# Highest permitted moisture for reducing an oxide in hydrogen

**The statement.** A pure dioxide MO₂ lies on its metal M under a gas that contains hydrogen and water vapour at temperature $T$. Write $p_h$ and $p_w$ for the partial pressures of H₂ and H₂O, and $r=p_w/p_h$. Reduction to the metal is favoured if and only if

$$r<r^*,\qquad r^*=\exp\!\left[\frac{g-g_w}{2RT}\right].$$

Let the dry part of the gas hold a mole fraction $f$ of hydrogen, the rest being inert, and let the total pressure be $P$. The limit is then a water pressure and a dew point:

$$p^*=P\,\frac{f r^*}{1+f r^*},\qquad \frac1{T_d}=\frac1{T_t}-\frac{R}{L}\ln\frac{p^*}{p_t}.$$

Here $(T_t,p_t)$ is the triple point of water. The molar latent heat $L$ is that of evaporation, $L_v$, for $p^*\ge p_t$ and that of sublimation, $L_s$, for $p^*<p_t$.

**On "formation energy".** The symbol $g$ is the standard Gibbs energy of M + O₂ → MO₂, and $g_w$ is that of 2H₂ + O₂ → 2H₂O(gas). Both are counted per mole of O₂, at the temperature of the oxide, with gases at the standard pressure $p^\circ$ = 100 kPa. Subtracting the first reaction from the second removes O₂ and leaves

$$\mathrm{MO_2+2H_2\to M+2H_2O},\qquad \Delta G^\circ=g_w-g.$$

A more negative $g$, that is, a more stable oxide, gives a smaller $r^*$ and demands a drier gas.

**On the example.** The numbers below belong to a model dioxide on its metal, with the stoichiometry of MoO₂ on molybdenum, at 1100 K and a total pressure of 100 kPa. Its energies are assumed: $g$ = −400 kJ/mol and $g_w$ = −375 kJ/mol. The limit of the model is $r^*$ = 0.255.

## First derivation: the Gibbs energy along the reaction

**The inventory.** A closed vessel at fixed $T$ and $P$ holds both solids, $a$ moles of H₂, $b$ moles of H₂O and $m$ moles of inert gas. After $\xi$ moles of MO₂ have been reduced, the gas holds $a-2\xi$ moles of H₂ and $b+2\xi$ moles of H₂O. Its total $n=a+b+m$ has not changed.

**The function.** Let $\mu^\circ$ denote standard chemical potentials, with subscripts M, X (for MO₂), O (for O₂), $h$ and $w$. For pure solids and ideal gases, up to a constant,

$$\begin{aligned}G(\xi)={}&\xi(\mu^\circ_M-\mu^\circ_X)\\&+(a-2\xi)\left[\mu^\circ_h+RT\ln\frac{(a-2\xi)P}{n p^\circ}\right]\\&+(b+2\xi)\left[\mu^\circ_w+RT\ln\frac{(b+2\xi)P}{n p^\circ}\right].\end{aligned}$$

The inert gas contributes a constant, because its amount and its partial pressure stay fixed.

**The terms that vanish.** Differentiating the logarithms gives $-2RT$ from hydrogen and $+2RT$ from water, and these cancel. The factor $P/(np^\circ)$ cancels as well, since one molecule of water replaces one of hydrogen. What remains is

$$\frac{dG}{d\xi}=\mu^\circ_M-\mu^\circ_X+2\mu^\circ_w-2\mu^\circ_h+2RT\ln\frac{b+2\xi}{a-2\xi}.$$

**Bringing in the two energies.** By definition $g=\mu^\circ_X-\mu^\circ_M-\mu^\circ_O$ and $g_w=2\mu^\circ_w-2\mu^\circ_h-\mu^\circ_O$. The oxygen term drops out of the difference, so that

$$\frac{dG}{d\xi}=g_w-g+2RT\ln r.$$

**The direction.** At fixed $T$ and $P$ a spontaneous change lowers $G$. Reduction, $d\xi>0$, therefore requires $dG/d\xi<0$, which is $r<r^*$. For $r>r^*$ the derivative is positive, and the metal oxidises.

**One minimum.** The second derivative is

$$\frac{d^2G}{d\xi^2}=4RT\left[\frac1{b+2\xi}+\frac1{a-2\xi}\right]>0.$$

The function is convex, so it has a single minimum. While both solids remain, the minimum lies at $r=r^*$, hence at

$$\xi^*=\frac{r^*a-b}{2(1+r^*)}.$$

One mole of initially dry hydrogen, enclosed with ample oxide of the model, reduces 0.102 mol of MO₂ and then stops.

**The vapour curve in the same language.** Pure condensed water, with chemical potential $\mu_c$, is in equilibrium with its vapour when $\mu_c=\mu^\circ_w+RT\ln(p/p^\circ)$. Divide by $T$, differentiate, and use the Gibbs–Helmholtz relation $d(\mu/T)/dT=-H/T^2$, where $H$ is the molar enthalpy. With the effect of pressure on $\mu_c$ left out,

$$\frac{d\ln p}{dT}=\frac{H_w-H_c}{RT^2}=\frac{L}{RT^2}.$$

For constant $L$, integration from the triple point gives

$$\ln\frac{p}{p_t}=\frac LR\left(\frac1{T_t}-\frac1T\right).$$

**From ratio to pressure.** The dry gas has the pressure $P-p_w$, of which hydrogen holds the fraction $f$. Thus $p_w=r f(P-p_w)$, and solving for $p_w$ at $r=r^*$ gives $p^*$. Setting $p=p^*$ in the vapour curve and solving for $T$ gives $T_d$. Since $p_w$ increases with $r$, and the dew point increases with $p_w$, the condition $r<r^*$ means that the dew point of the gas lies below $T_d$.

## Second derivation: counting which molecules carry oxygen

**The picture.** A vessel of fixed volume $V$ at temperature $T$ holds $N$ molecules that are each either H₂ or H₂O. Let $n$ now be the number of H₂O molecules. Every oxygen atom in the gas has come from the solid, which keeps $N_0-n$ atoms, with $N_0\ge N$.

**The weights.** Let $q_h$ and $q_w$ be the partition functions of one molecule in $V$, with all energies on a common scale. Let $\varphi$ be the free energy that the solid gains per oxygen atom when metal turns into oxide, and $z=e^{-\varphi/k_BT}$. For a dilute gas of independent molecules the canonical weight of $n$ is

$$W(n)\propto\frac{q_w^{\,n}}{n!}\,\frac{q_h^{\,N-n}}{(N-n)!}\,z^{N_0-n}\propto\binom Nn x^n,\qquad x=\frac{q_w}{q_hz}.$$

**The mean.** The binomial theorem gives $\sum_n\binom Nn x^n=(1+x)^N$. Applying $x\,d/dx$ to the logarithm of this sum yields

$$\langle n\rangle=\frac{Nx}{1+x},\qquad \frac{\langle n\rangle}{N-\langle n\rangle}=x.$$

The equilibrium ratio is $x$ for every $N$, with no use of Stirling's formula.

**The direction.** Taking one more oxygen atom out of the solid changes the weight by the factor

$$\frac{W(n+1)}{W(n)}=x\,\frac{N-n}{n+1}.$$

It exceeds 1 when $(n+1)/(N-n)<x$. For large $n$ and $N-n$ the left side becomes $r$, so the weight grows in the direction of reduction when $r<x$ and in the direction of oxidation when $r>x$. Relaxation towards larger weight then gives the criterion, with $x$ in the place of $r^*$.

**Reading $x$ in terms of $g$ and $g_w$.** The free energy of $j$ like molecules is $-k_BT\ln(q^j/j!)$. Adding the $j$-th molecule changes it by $-k_BT\ln(q/j)$. At the standard pressure $j=p^\circ V/(k_BT)$, so the standard chemical potential per molecule is

$$-k_BT\ln\frac{q\,k_BT}{p^\circ V}.$$

In the difference between water and hydrogen the common factor drops out, leaving $-k_BT\ln(q_w/q_h)$. One formula unit of MO₂ exceeds one atom of M by $2\varphi$ in free energy. With $N_A$ the Avogadro constant, and the standard potential of O₂ subtracted from both reactions,

$$\frac{g_w-g}{2}=N_A\left[-k_BT\ln\frac{q_w}{q_h}-\varphi\right]=-RT\ln x.$$

Hence $x=\exp[(g-g_w)/(2RT)]=r^*$.

**The vapour curve by counting.** Let the vapour exchange whole water molecules with a large body of ice or liquid, whose partition function changes by a factor $z_c$ per molecule. The weight of $n$ vapour molecules is now proportional to $\lambda^n/n!$ with $\lambda=q_w/z_c$. This is a Poisson distribution with mean $\lambda$, so the vapour pressure is $p=k_BT\,q_w/(Vz_c)$.

Let $u$ and $e_c$ be the mean energies per molecule in the vapour and in the condensed phase. At fixed volume $k_BT^2\,d\ln q_w/dT=u$, and likewise $k_BT^2\,d\ln z_c/dT=e_c$. Therefore

$$\frac{d\ln p}{dT}=\frac{k_BT+u-e_c}{k_BT^2}=\frac{L}{RT^2}.$$

The numerator is the enthalpy of evaporation or sublimation per molecule when the volume of the condensed phase is left out.

**Closing the route.** Integrate with constant $L$ from $(T_t,p_t)$ to $(T_d,p^*)$. Inert molecules multiply every weight $W(n)$ by the same factor and leave $r^*$ unchanged. Dalton's law gives $p_h=f(P-p^*)$, and $p^*=r^*p_h$ then fixes $p^*$. The dew-point formula of the statement follows.

## What each route assumes

| Point | Gibbs energy | Counting |
|---|---|---|
| Held fixed | $T$ and $P$ | $T$ and $V$ |
| Principle | spontaneous change lowers $G$ | relaxation towards larger canonical weight |
| Gas | ideal mixture, $\mu=\mu^\circ+RT\ln(p/p^\circ)$ | dilute, independent molecules |
| Solid | pure phases at their standard potentials | free energy linear in the number of oxygen atoms; its pressure–volume term left out |
| Amounts | continuous $\xi$ | whole molecules; large numbers for the direction |
| Vapour curve | equal chemical potentials | exchange of whole molecules |

**Common premises.** Both routes take M and MO₂ as the competing solids, with no intermediate oxide and no volatile metal compound. Surface and interface energies are left out. For the dew point both take pure condensed water, constant latent heats, and a gas whose composition is preserved on its way from the furnace to the cold surface. The criterion gives the direction of reaction and contains no rate.

## Comments on the use of the limit

**The ratio is not the mole fraction.** In undiluted hydrogen, $f=1$, the model permits $p^*$ = 20.3 kPa. For the vapour curve assume $T_t$ = 273 K, $p_t$ = 600 Pa, $L_v$ = 44 kJ/mol and $L_s$ = 51 kJ/mol. The pressure lies above $p_t$, so the liquid branch applies, and $T_d$ = 333.6 K. Writing $r^*P$ for the water pressure would raise the computed dew point by 4.8 K and would admit gas that oxidises the metal.

**Dilution lowers the dew point.** Inert gas leaves $r^*$ alone but reduces the hydrogen against which water is measured. With 5 percent hydrogen in the dry gas, the same model oxide has $p^*$ = 1.26 kPa and $T_d$ = 283.8 K.

**When the ice curve enters.** Take a second, more stable model dioxide with an assumed $g$ = −500 kJ/mol, in undiluted hydrogen. Its limits are $r^*$ = 0.00108 and $p^*$ = 108 Pa. This pressure lies below $p_t$, so $L=L_s$ and the frost point is 253.6 K. Continuing the liquid curve below the triple point would give 250.8 K. The frost point is the higher of the two because $\ln(p^*/p_t)$ is negative and $L_s>L_v$.

Setting $p=p^*$ in the vapour curve and solving for $T$ gives the limit $T_d$, plotted here against $g$ for undiluted hydrogen and for 5 percent hydrogen in the dry gas, with $T$ = 1100 K, $P$ = 100 kPa and $g_w$ = −375 kJ/mol held fixed. A more stable oxide, further to the left, demands a lower dew point, and dilution lowers the limit throughout. Each curve passes from the liquid branch to the ice branch where it crosses $T_t$, and the diluted gas does so at a less negative $g$.

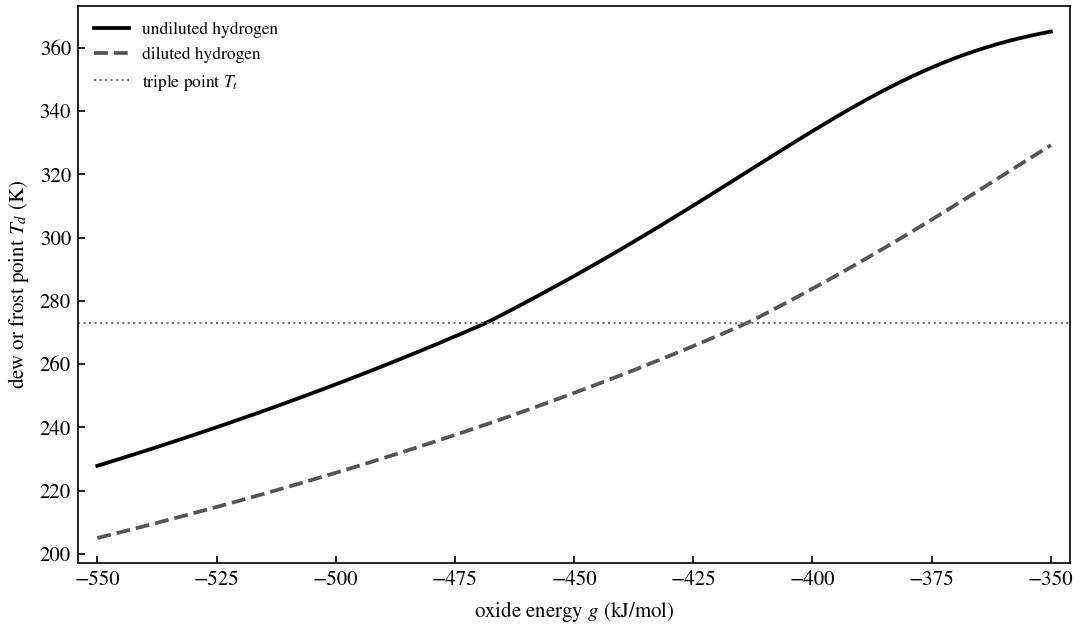

**At which pressure is the dew point read?** The permitted mole fraction $p^*/P$ contains no total pressure, but the partial pressure in a hygrometer does. If gas at the limit of the second oxide is compressed to 500 kPa before it is cooled, its water pressure rises in proportion. The frost point becomes 271.7 K. A dew point therefore specifies moisture together with the pressure at which it is read.

**How an error in $g$ travels.** From the definition, $\partial\ln r^*/\partial g=1/(2RT)$. From the pressure formula, $\partial\ln p^*/\partial\ln r^*=1/(1+fr^*)$. From the vapour curve, $dT_d/d\ln p^*=RT_d^2/L$. The product is

$$\frac{\partial T_d}{\partial g}=\frac{T_d^2}{2LT(1+fr^*)}.$$

For the first oxide in undiluted hydrogen, an assumed error of 2 kJ/mol in $g$ shifts the dew point by 1.8 K to first order.

**Does a hotter furnace tolerate more moisture?** Let $H_o$ and $H_g$ be the standard enthalpies of the reactions that define $g$ and $g_w$, per mole of O₂. The Gibbs–Helmholtz relation gives

$$\frac{d\ln r^*}{dT}=\frac{H_g-H_o}{2RT^2}.$$

The limit rises with temperature when forming the oxide releases more heat than burning hydrogen with the same oxygen. It falls in the opposite case.

**Where is the oxygen pressure?** Equilibrium between the solids and O₂ requires $p_O=p^\circ e^{g/RT}$. Equilibrium in the gas requires $p_O=p^\circ r^2e^{g_w/RT}$. Equating the two returns $r^*$. For the first oxide $p_O$ = 1.0 × 10⁻¹⁴ Pa. Splitting water to supply this oxygen would consume a fraction 1.0 × 10⁻¹⁸ of the water at the limit in undiluted hydrogen, which justifies leaving free O₂ out of the inventory of the model.

**Oxygen impurity counts as moisture.** Let otherwise dry hydrogen contain a mole fraction $v$ of O₂ that burns completely before it meets the oxide. The gas then holds $2v$ of water and $1-3v$ of hydrogen per initial mole. Setting $2v/(1-3v)=r^*$ gives the largest permitted impurity,

$$v^*=\frac{r^*}{2+3r^*}.$$

For the second model oxide this is 538 O₂ molecules per million molecules of feed.

**A gas below the limit can still be insufficient.** Each reduced MO₂ adds two molecules of water to the gas, and a parcel of gas stops taking up oxygen when it reaches $r^*$. Let undiluted feed enter with the ratio $r_0<r^*$. The water fraction can rise from $r_0/(1+r_0)$ to at most $r^*/(1+r^*)$, so one mole of MO₂ needs at least

$$\frac{2(1+r^*)(1+r_0)}{r^*-r_0}$$

moles of feed. For the first oxide this is 9.85 mol with dry hydrogen and 22.2 mol when the feed has half the permitted ratio. The demand diverges as $r_0\to r^*$.

**On "pure".** If the solids have activities $a_X$ for the oxide and $a_M$ for the metal, the reaction energy gains $RT\ln(a_M/a_X)$. The limit becomes $r^*\sqrt{a_X/a_M}$. A metal that dissolves in an alloy at activity 1/4, beside pure oxide, doubles the permitted ratio.

**If an intermediate oxide exists.** Let 2M + O₂ → 2MO have the standard energy $g_1$, and 2MO + O₂ → 2MO₂ the energy $g_2$. Adding the reactions gives $g=(g_1+g_2)/2$. The monoxide is stable against splitting into M and MO₂ when $g_1<g_2$. Reduction then has two limits,

$$r_1=\exp\!\left[\frac{g_1-g_w}{2RT}\right],\qquad r_2=\exp\!\left[\frac{g_2-g_w}{2RT}\right],$$

with $r_1<r^*<r_2$ and $r_1r_2=r^{*2}$. Between $r_1$ and $r_2$ the dioxide is reduced to MO and no further. Metal requires $r<r_1$, so the energy to insert is that of the last step, and the mean $g$ would permit too much moisture.